POWER-LAW SOFT SATURATION NEAR THE JAMMING LIMIT

Statement

Trimethylaluminium fragments on amorphous alumina are modelled as hard discs of diameter σ on a uniform plane. Disc centres arrive at random positions, k of them per unit area and time. An arrival that would overlap an adsorbed disc is rejected; any other sticks where it lands, without diffusion or desorption. N(t) is the number of adsorbed discs per unit area, θ = πσ²N/4 is the coverage, and N_J and θ_J are their limits as t → ∞.

Under the late-stage premises 1 to 3 below, the last gaps in the plane fill as

θ_J − θ(t) ∝ t^(−1/2).

If the centres are confined to a line, with κ arrivals per unit length and time and θ the covered fraction of the line, then

θ_J − θ(t) → e^(−2γ)/(κσt),

where γ is Euler's constant, e^(−2γ) = 0.315, and the arrow means that the ratio of the two sides tends to 1.

Inverse problem

The following fragment densities were made for this exercise, as readings from three separate specimens of a model alumina surface.

Exposure time (s) | N (nm⁻²)
t₁ = 1 | N₁ = 3.755
t₂ = 4 | N₂ = 4.051
t₃ = 16 | N₃ = 4.204

Each reading has an independent error of zero mean and standard deviation s = 0.003 nm⁻², rounding included. The disc diameter is assumed to be σ = 0.4 nm. The readings are taken to follow N = N_J − B t^(−p).

Find the exponent p and decide between plane and line. Then find the jamming density N_J, the jamming coverage θ_J, the density b still missing at t₁, and the exposure t_q at which the missing fraction of N_J has fallen to q = 1 percent. Give standard errors.

Answer

p = 0.476 ± 0.027

This lies within one standard error of 1/2 and more than ten standard errors below 1, so the plane is chosen. With p then fixed at 1/2:

N_J = 4.352 ± 0.004 nm⁻²
θ_J = 0.5469 ± 0.0005
b = 0.598 ± 0.006 nm⁻²
t_q = 188.6 ± 3.2 s

The error of θ_J is the part due to the readings, at the assumed diameter. These are results for the disc model.

The plane law, p = 1/2, and the line law, p = 1, are each fitted to the three readings by least squares and plotted against (t₁/t)^(1/2), with t₁ = 1 s. The straight line for the plane follows the readings to within s and reaches N_J at the left edge, where t → ∞. The best curve for p = 1 misses the bend of the data: it passes 0.038 nm⁻² above the middle reading, more than ten times s.

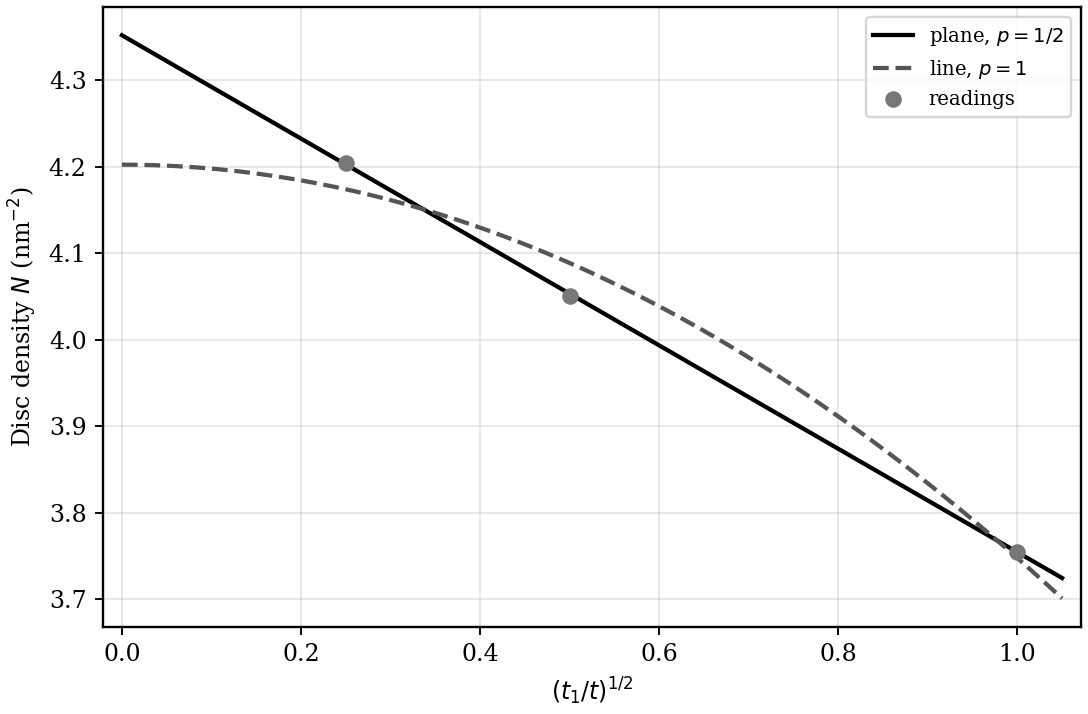

Proof of the law in the plane

Call a connected region in which a disc centre can still land a target. Let h be its largest extent and a = gh² its area, so that g describes its shape. From some late time t₀ onwards, the premises are:

1. Each target accepts one disc, and this leaves the other targets unchanged.
2. At t₀ there are f(h, g) dh dg targets per unit area with size and shape in the ranges dh and dg. As h → 0, f(h, g) tends to f(0, g), and M = ∫ f(0, g) g^(−1/2) dg is positive.
3. f(h, g) ≤ f_m(g) for all h, with ∫ f_m(g) g^(−1/2) dg finite.

Arrivals are independent, so a target is still empty after a further time T = t − t₀ with probability exp(−kgh²T). Every target is filled in the end, hence the missing density equals the density of empty targets:

N_J − N(t) = ∫∫ f(h, g) exp(−kgh²T) dh dg.

Substitute y = h(kgT)^(1/2):

T^(1/2) [N_J − N(t)] = ∫∫ f(y/(kgT)^(1/2), g) e^(−y²) (kg)^(−1/2) dy dg.

As T → ∞ the first argument of f tends to zero. Premise 3 permits the limit inside the integral, by dominated convergence. Since ∫₀^∞ e^(−y²) dy = √π/2 and T/t → 1,

t^(1/2) [N_J − N(t)] → B = (M/2)(π/k)^(1/2).

Multiplication by πσ²/4 gives the law for θ.

The power law comes from targets of arbitrarily small area. If every target had at least the area a_min > 0, each survival probability would be at most exp(−k a_min T), and the missing density would fall at least exponentially.

Proof of the law along a line

Let G(l, t) dl be the number of gaps per unit length of line with lengths between l and l + dl. A gap with l > σ is destroyed at the rate κ(l − σ). A longer gap can produce a gap of length l on either side of the new disc, so for l > σ

∂G/∂t = −κ(l − σ)G + 2κ ∫_(l+σ)^∞ G(l′, t) dl′.

Insert G = A(t) exp[−κ(l − σ)t]. The loss term cancels against the derivative of the exponential, which leaves

dA/dt = (2/t) e^(−κσt) A.

On the empty line every position is free, so ∫_σ^∞ (l − σ)G dl = A/(κt)² → 1 as t → 0. With τ = κσt the solution is

A = (κt)² e^(−2E(τ)), E(τ) = ∫₀^τ (1 − e^(−v))/v dv.

The number of discs per unit length grows at the rate κ ∫_σ^∞ (l − σ)G dl = κ e^(−2E(τ)). Multiplication by σ and division by κσ give dθ/dτ = e^(−2E(τ)).

For large τ, E(τ) − ln τ → γ, so τ² dθ/dτ → e^(−2γ). Integration from τ to ∞ gives the stated law.

Derivation of the inversion and its errors

Exponent. The times satisfy t₂ = 4t₁ and t₃ = 4t₂. Let D₁ = N₂ − N₁ and D₂ = N₃ − N₂. Then

D₁ = B t₁^(−p) (1 − 4^(−p)), D₂ = 4^(−p) D₁,

and therefore p = ln(D₁/D₂)/ln 4. To first order, reading errors δ₁, δ₂, δ₃ change p by

δp = [−δ₁/D₁ + (1/D₁ + 1/D₂)δ₂ − δ₃/D₂]/ln 4.

The errors are independent, so their squared contributions add:

s_p = (s/ln 4) [2(1/D₁² + 1/D₂² + 1/(D₁D₂))]^(1/2).

Jamming density. With p = 1/2 and b = B t₁^(−1/2), the model is N_i = N_J − b x_i, where x_i = (t₁/t_i)^(1/2) takes the values 1, 1/2 and 1/4. Setting the derivatives of Σ(N_i − N_J + b x_i)² with respect to N_J and b to zero gives

N_J = (−N₁ + N₂ + 2N₃)/2,
b = (2/7)(−5N₁ + N₂ + 4N₃).

Both are linear in the readings. Summing squares and products of the coefficients gives

var N_J = (3/2)s², var b = (2/7)²(5² + 1² + 4²)s², cov(N_J, b) = (1/7)(5 + 1 + 8)s².

Coverage. From θ_J = πσ²N_J/4, the readings contribute the standard error (πσ²/4)(3/2)^(1/2) s. A small error δσ in the assumed diameter changes θ_J by the fraction 2δσ/σ.

Exposure. The condition b(t₁/t_q)^(1/2) = qN_J gives

t_q = t₁ [b/(qN_J)]².

Hence δt_q/t_q = 2(δb/b − δN_J/N_J) to first order. Squaring and averaging, with the covariance kept, gives

s_t/t_q = 2[(var b)/b² + (var N_J)/N_J² − 2 cov(N_J, b)/(bN_J)]^(1/2).

The covariance term is negative: the errors of b and N_J are positively correlated and partly cancel in their ratio.

Shared errors. An offset δ common to all readings leaves p and b unchanged and shifts N_J by δ. A common scale factor multiplies N_J and b alike, and leaves p and t_q unchanged.